# How are the Ramakrishnan–Yussouff freezing equations derived, and what becomes of them when η = 0?

I write the density of a crystal as

$$\rho(\mathbf r)=\rho_l\Big(1+\eta+\sum_{\mathbf G}\mu_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}\Big),$$

where $\rho_l$ is the density of the liquid. From the liquid's structure factor I define $c_G=1-1/S(G)$ and $c_0=1-1/S(0)$. The Ramakrishnan–Yussouff and Haymet–Oxtoby freezing equations are then

$$\ln\frac{\rho(\mathbf r)}{\rho_l}=c_0\eta+\sum_{\mathbf G}c_G\,\mu_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\tag{1}$$

$$\frac{\beta\,\Delta\Omega}{\rho_lV}=(c_0-1)\eta+\frac12c_0\eta^2+\frac12\sum_{\mathbf G}c_G|\mu_{\mathbf G}|^2=0 .\tag{2}$$

Can they be derived in two independent ways, and what does each way assume?

I want to apply them to the one-component plasma near coupling Γ = 175, where neutrality sets $\eta=0$. If I delete the terms containing $\eta$ and keep one shell of reciprocal vectors, (2) becomes $c_G|\mu_{\mathbf G}|^2=0$, which leaves no crystal. What have I lost?

## Answer

You have lost the product $c_0\eta$. In the Coulomb limit $c_0\to-\infty$ and $\eta\to0$, while their product stays finite. I first derive (1) and (2) for short-ranged forces, once from a variational principle and once from the work done by an external field, and then take that limit.

### Conventions

The system consists of identical classical particles in a volume $V$. Both phases have the same temperature, with $\beta=1/k_BT$, and the same chemical potential $\mu_{\rm ch}$.

The liquid is uniform and isotropic. The Fourier transform of the covariance of its microscopic density is $\rho_lS(k)$, with $S(k)>0$, and $S(0)$ means the limit $k\to0$.

The lattice is prescribed. Sums run over its nonzero reciprocal vectors, counting both $\mathbf G$ and $-\mathbf G$, and $\mu_{-\mathbf G}=\mu_{\mathbf G}^*$ because the density is real. Angle brackets denote the average over a unit cell. I write

$$m(\mathbf r)=\frac{\rho(\mathbf r)}{\rho_l}-1>-1,\qquad \langle m\rangle=\eta,\qquad W=\frac{\beta\,\Delta\Omega}{\rho_lV},$$

where $\Delta\Omega$ is the grand potential of the crystal minus that of the liquid. Coexistence means $W=0$.

### Derivation 1: stationary point of a density functional

By the variational principle of classical density functional theory, the equilibrium density in the absence of an external field minimises

$$\beta\Omega[\rho]=\int\rho\,\big[\ln(\rho\Lambda^3)-1\big]\,d^3r+\beta F_{\rm ex}[\rho]-\beta\mu_{\rm ch}\int\rho\,d^3r .$$

Here $\Lambda$ is the thermal wavelength and $F_{\rm ex}$ is the excess free energy.

**Expand the excess part.** The premise of this route is that $F_{\rm ex}$ may be replaced by its Taylor polynomial of second order in $\Delta\rho=\rho-\rho_l$:

$$\beta F_{\rm ex}[\rho]=\beta F_{\rm ex}[\rho_l]-c^{(1)}\!\int\Delta\rho\,d^3r-\frac12\iint c(|\mathbf r-\mathbf r'|)\,\Delta\rho(\mathbf r)\,\Delta\rho(\mathbf r')\,d^3r\,d^3r'.$$

This defines the constant $c^{(1)}$ and the direct correlation function $c(r)$ of the liquid. Let $c_k$ be $\rho_l$ times the Fourier transform of $c(r)$.

**Fix the coefficients.** The liquid is itself a stationary point, so

$$\beta\mu_{\rm ch}=\ln(\rho_l\Lambda^3)-c^{(1)}.$$

The second functional derivative of $\beta\Omega$ at the liquid is $\delta(\mathbf r-\mathbf r')/\rho_l-c(|\mathbf r-\mathbf r'|)$, with transform $(1-c_k)/\rho_l$. By the Ornstein–Zernike relation it is the inverse of the density covariance $\rho_lS(k)$. Hence $c_k=1-1/S(k)$.

**Subtract the liquid.** Inserting $\beta\mu_{\rm ch}$ cancels both $c^{(1)}$ and $\Lambda$. The difference from the liquid, divided by $\rho_lV$, is

$$\mathcal W[m]=\big\langle(1+m)\ln(1+m)-m\big\rangle-\frac12\langle m\,\phi\rangle,\tag{3}$$

where

$$\phi(\mathbf r)=\rho_l\int c(|\mathbf r-\mathbf r'|)\,m(\mathbf r')\,d^3r'=c_0\eta+\sum_{\mathbf G}c_G\mu_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}.$$

Orthogonality of the plane waves over a cell gives

$$\langle\phi\rangle=c_0\eta,\qquad\langle m\phi\rangle=c_0\eta^2+\sum_{\mathbf G}c_G|\mu_{\mathbf G}|^2 .\tag{4}$$

**Vary.** The kernel is symmetric in $\mathbf r$ and $\mathbf r'$, so $\delta\langle m\phi\rangle=2\langle\phi\,\delta m\rangle$ and

$$\delta\mathcal W=\big\langle[\ln(1+m)-\phi]\,\delta m\big\rangle .$$

This vanishes for arbitrary periodic $\delta m$ when $\ln(1+m)=\phi$, which is equation (1).

**Evaluate at the stationary point.** Replacing the logarithm in (3) by $\phi$ gives

$$W=\langle(1+m)\phi\rangle-\eta-\frac12\langle m\phi\rangle=\langle\phi\rangle-\eta+\frac12\langle m\phi\rangle .$$

With (4) this is the expression in (2), and setting it to zero gives coexistence.

The quadratic term has changed sign between (3) and (2) because the ideal-gas term contributes $+\langle m\phi\rangle$ on a solution of (1). Thus (2) is a value at a stationary point, and the quantity to minimise is (3).

### Derivation 2: molecular field and reversible work

This route uses no free-energy functional. Apply an external potential $U(\mathbf r)$ and write $u=\beta U$. The weight of each configuration in the grand partition function $\Xi$ is multiplied by $\exp(-\int u\hat\rho\,d^3r)$, where $\hat\rho$ is the microscopic density.

Differentiating $\beta\Omega=-\ln\Xi$ once gives the work identity

$$d(\beta\Omega)=\int\rho(\mathbf r)\,du(\mathbf r)\,d^3r .\tag{5}$$

Differentiating again shows that the response of $\rho$ to $u$ is minus the density covariance. For a weak field acting on the liquid, the Fourier components therefore obey

$$m_k=-S(k)\,u_k .\tag{6}$$

**Postulate a molecular field.** The premise of this route is that the particles follow a Boltzmann distribution in the external potential plus a field linear in the density change:

$$1+m=\exp(-u+K*m).\tag{7}$$

The star denotes convolution. The kernel $K(|\mathbf r-\mathbf r'|)$ is as yet unknown, and is taken to be the same at every amplitude of $m$. At $u=0$ the liquid, $m=0$, solves (7).

**Calibrate the kernel.** For a weak field, (7) becomes $m_k=-u_k+K_km_k$, so that

$$m_k=-\frac{u_k}{1-K_k}.$$

Agreement with (6) requires $K_k=1-1/S(k)=c_k$.

**Switch the field off.** A crystal is a periodic solution of (7) that sustains itself at $u=0$. It satisfies $\ln(1+m)=K*m$. Convolution multiplies each Fourier component of $m$ by $K_k=c_k$, so this is equation (1).

**Build the crystal reversibly.** Let $m$ be such a solution. At fixed $T$, $V$ and $\mu_{\rm ch}$, lead the system through the profiles $s\,m(\mathbf r)$, with $s$ running from 0 to 1. By (7), the field that holds the profile $s\,m$ in place is

$$u_s=-\ln(1+sm)+s\,K*m .$$

It vanishes at $s=0$, and by (1) it vanishes again at $s=1$. The path therefore joins the field-free liquid to the field-free crystal, and integrating (5) along it gives their difference in grand potential:

$$W=\int_0^1\Big\langle(1+sm)\,\frac{\partial u_s}{\partial s}\Big\rangle\,ds=\int_0^1\big\langle-m+(1+sm)\,K*m\big\rangle\,ds .$$

The integrand is linear in $s$, so

$$W=-\eta+\langle K*m\rangle+\frac12\langle m\,K*m\rangle .\tag{8}$$

The Fourier series of $m$ gives $\langle K*m\rangle=c_0\eta$ and $\langle m\,K*m\rangle=c_0\eta^2+\sum c_G|\mu_{\mathbf G}|^2$. Thus (8) is the expression in (2). The factor $1/2$ arises here from $\int_0^1s\,ds$, and coexistence means that the net work of building the crystal is zero.

**Check independence of the path.** For an arbitrary change of profile, (7) gives $du=-dm/(1+m)+K*dm$. Since $K$ is symmetric,

$$\langle(1+m)\,du\rangle=d\Big[(c_0-1)\langle m\rangle+\frac12\langle m\,K*m\rangle\Big].$$

This is a total differential, so any other path between the same end points gives the same $W$.

### The one-component plasma

Take charges $q$ in a uniform neutralising background, with

$$a=\Big(\frac{3}{4\pi\rho_l}\Big)^{1/3},\qquad\Gamma=\frac{\beta q^2}{4\pi\varepsilon_0a}.$$

To reach the Coulomb limit, first screen the pair potential, $\beta v(r)=\Gamma a\,e^{-\kappa r}/r$. Assume that $c(r)$ is $-\beta v(r)$ plus a part whose transform stays bounded as $k$ and $\kappa$ go to zero. Then

$$c_k=-\frac{3\Gamma}{(ka)^2+(\kappa a)^2}+\text{bounded part},$$

and $c_0\to-\infty$ as $\kappa\to0$.

Exponentiate (1) and average over a cell:

$$\ln(1+\eta)-c_0\eta=\ln Z,\qquad Z=\Big\langle\exp\sum_{\mathbf G}c_G\mu_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}\Big\rangle .\tag{9}$$

The exponent in $Z$ has zero mean, so Jensen's inequality gives $\ln Z\ge0$. For $c_0<0$ the left side of (9) increases with $\eta$ and vanishes at $\eta=0$. It follows that

$$0\le\eta\le\frac{\ln Z}{|c_0|}.$$

Along a family of solutions with bounded $Z$, the limit $\kappa\to0$ therefore gives $\eta\to0$, $c_0\eta^2\to0$ and $c_0\eta\to-\ln Z$. The freezing equations become

$$\frac{\rho(\mathbf r)}{\rho_l}=\frac1Z\exp\sum_{\mathbf G}c_G\mu_{\mathbf G}e^{i\mathbf G\cdot\mathbf r},\qquad W=-\ln Z+\frac12\sum_{\mathbf G}c_G|\mu_{\mathbf G}|^2=0 .\tag{10}$$

The term you dropped is $-\ln Z$. Both phases now hold the same number $N$ of particles, so $W$ equals $\beta\,\Delta F/N$, where $\Delta F$ is the difference in Helmholtz free energy.

Each route also gives (10) directly for a rigid background, which imposes $\langle m\rangle=0$ and removes the $k=0$ term from $\phi$ and $K*m$.

- In the first route, a Lagrange multiplier $\lambda$ for this constraint gives $\ln(1+m)=\phi+\lambda$. Normalisation fixes $\lambda=-\ln Z$, and (3) becomes $\lambda+\frac12\langle m\phi\rangle$.
- In the second, (5) holds for $F$ at fixed $N$, and a uniform shift of $u$ leaves the density unchanged. The field $u_s=-\ln(1+sm)+s(K*m+\lambda)$ vanishes at both ends for $\lambda=-\ln Z$, and the work is $\lambda+\frac12\langle m\,K*m\rangle$.

### A one-shell model

Assume a body-centred cubic crystal of cube edge $d$. Let $c_G=c_1$ on the twelve shortest reciprocal vectors, $(2\pi/d)(\pm1,\pm1,0)$ and their permutations, and assume $c_G=0$ on the higher shells. With $\eta=0$ and one particle per site, $d^3=8\pi a^3/3$, so the first shell lies at $G_1a$ = 4.375.

Give the twelve waves a common real amplitude $\mu_1$. With $\theta_j=2\pi x_j/d$ their sum is

$$\psi=4(\cos\theta_1\cos\theta_2+\cos\theta_2\cos\theta_3+\cos\theta_3\cos\theta_1).$$

Put $h=c_1\mu_1$, so that $Z(h)=\langle e^{h\psi}\rangle$. Projecting the density on the first shell and using (2) gives

$$\mu_1=(1+\eta)\,\frac{Z'(h)}{12\,Z(h)},\qquad(c_0-1)\eta+\frac12c_0\eta^2+6h\mu_1=0 .\tag{11}$$

For a given $c_0$, equations (9) and (11) determine $h$, $\eta$ and $\mu_1$ at coexistence, and then $c_1=h/\mu_1$. In the Coulomb limit they reduce to

$$\ln Z(h)=\frac{h\,Z'(h)}{2\,Z(h)},$$

which has a root at $h$ = 0.448.

To follow the approach to this limit, take Γ = 175, assume $c_0=-3\Gamma/(\kappa a)^2$ with no bounded part, and use the three assumed screening parameters in the table.

| $\kappa a$ | $c_0$ | $\eta$ | $c_0\eta$ | $\mu_1$ | $c_1$ at coexistence |
|---|---|---|---|---|---|
| 3 | −58.3 | 0.0320 | −1.864 | 0.6811 | 0.6920 |
| 1 | −525 | 0.00330 | −1.730 | 0.6423 | 0.7013 |
| 0.3 | −5830 | 2.94 × 10⁻⁴ | −1.716 | 0.6382 | 0.7024 |
| 0 | $-\infty$ | 0 | −1.714 | 0.6377 | 0.7025 |

The density jump shrinks toward zero, while $c_0\eta$ approaches a finite value that cancels $6c_1\mu_1^2$.

The model plasma thus reaches coexistence when $S(G_1)=1/(1-c_1)$ equals 3.36. At a fixed profile, (3) is linear in $c_1$ with slope $-6\mu_1^2$, so above this threshold the crystal has the lower free energy.

For example, assume $S(G_1)$ = 3.5 at Γ = 175. The first equation of (10) then has a solution with $\mu_1$ = 0.660, for which $\beta\,\Delta F/N$ = −0.030. These numbers belong to the one-shell model. The coupling at which the threshold is crossed depends on the liquid's $S(G_1)$ as a function of $\Gamma$, which is an input to the equations.

The plot below shows (3) for the trial profiles $\rho/\rho_l=e^{h\psi}/Z(h)$, which have $\eta=0$, with $h$ now varied freely and $S(G_1)$ held at 3.22, 3.36 and 3.5. At the threshold, the liquid at $h=0$ and the crystal at $h$ = 0.448 are minima of equal free energy, separated by a barrier. For the smaller $S(G_1)$ every modulated profile lies above the liquid, while for the larger one the crystal's minimum drops to $\beta\,\Delta F/N$ = −0.030.

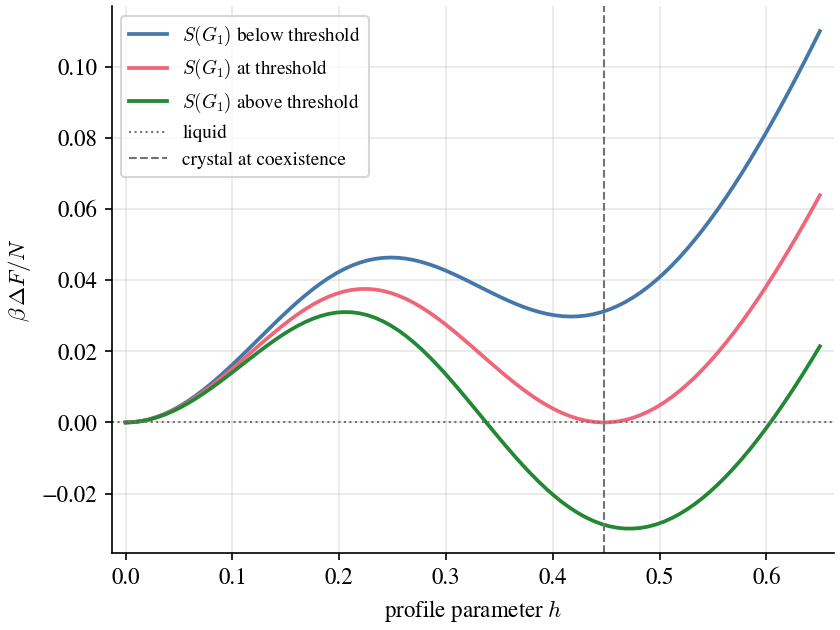

### What each route assumes

**Both routes** assume classical statistics, a uniform isotropic reference liquid with known $S(k)$, and a prescribed lattice. For the plasma they also assume a rigid uniform background, so that the phases are compared at equal density.

**The variational route** assumes the minimum principle for $\Omega[\rho]$ and the truncation of $F_{\rm ex}$ at second order. The truncation sets the liquid's direct correlation functions of third and higher order to zero, while the ideal-gas term is kept unexpanded. This route needs no path between the phases. It assigns a value to every trial profile, so the stability of a solution can be examined through the second variation of (3).

**The work route** assumes the Boltzmann form (7), with a kernel calibrated at vanishing amplitude and used unchanged at crystalline amplitude. It also assumes that (5) holds along a continuous branch of solutions of (7), including unstable ones.

Such unstable states do lie on the path. The slope of $\mathcal W[sm]$ with respect to $s$ vanishes at both $s=0$ and $s=1$. Its curvature at $s=0$ is $\eta^2/S(0)+\sum|\mu_{\mathbf G}|^2/S(G)>0$, so the curvature is negative somewhere in between.

**The two central premises are equivalent.** Adding the external energy $\langle(1+m)u\rangle$ to (3) and varying gives (7). Conversely, the total differential found above shows that (8) holds for any profile held in place by its field $u$, and subtracting $\langle(1+m)u\rangle$ from it returns (3). The agreement of the two derivations therefore checks the passage from this shared approximation to (1) and (2), and the approximation itself remains a premise of both.